A van der Waals liquid below 27/32 of its critical temperature can be stretched to negative pressure, and it remains locally stable as long as expansion lowers the pressure further. The same slope test applies to a uniform electron gas at zero temperature whose neutralizing background expands with it. Here the pressure contains only kinetic energy and exchange, and $r_s$ is the radius of the sphere holding one electron on average.

Suppose you need a uniform starting state for a model study under a tension of 0.12 GPa, stable against small density changes. You must choose a spin state and an $r_s$.

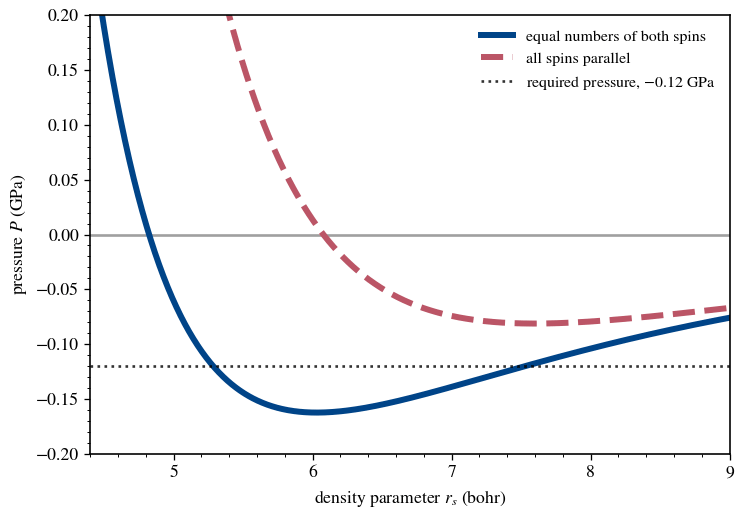

The dotted line settles the spin state: only one curve reaches it. Full polarization halves the greatest tension. At equal Fermi wave number, the polarized gas has the same energy per electron but half the density, so its whole curve is the solid one stretched by $2^{1/3}$ in $r_s$ and halved in pressure.

The solid curve meets the dotted line twice. Choose the crossing where the curve descends to the right, and read its $r_s$ from the axis. From there the tension can grow by about 0.04 GPa before the minimum, where stability against small density changes ends.

Beyond the minimum the likeness to the liquid fails. A van der Waals isotherm eventually turns down again into a stable gas branch, because thermal pressure, proportional to density $n$, outlasts attraction, proportional to $n^2$. In the electron gas, kinetic pressure scales as $n^{5/3}$ and exchange as $-n^{4/3}$, so exchange wins on dilution. The solid curve creeps up towards zero from below, and no dilute stable branch follows.

Your setting is metastable: contracting to the zero-pressure density and leaving empty space would lower the energy. It also belongs to the exchange-only model. Perdew–Wang correlation moves the stability limit to $r_s=5.25$, which leaves your reading no safety margin; with correlation included, recompute the pressure curve before choosing.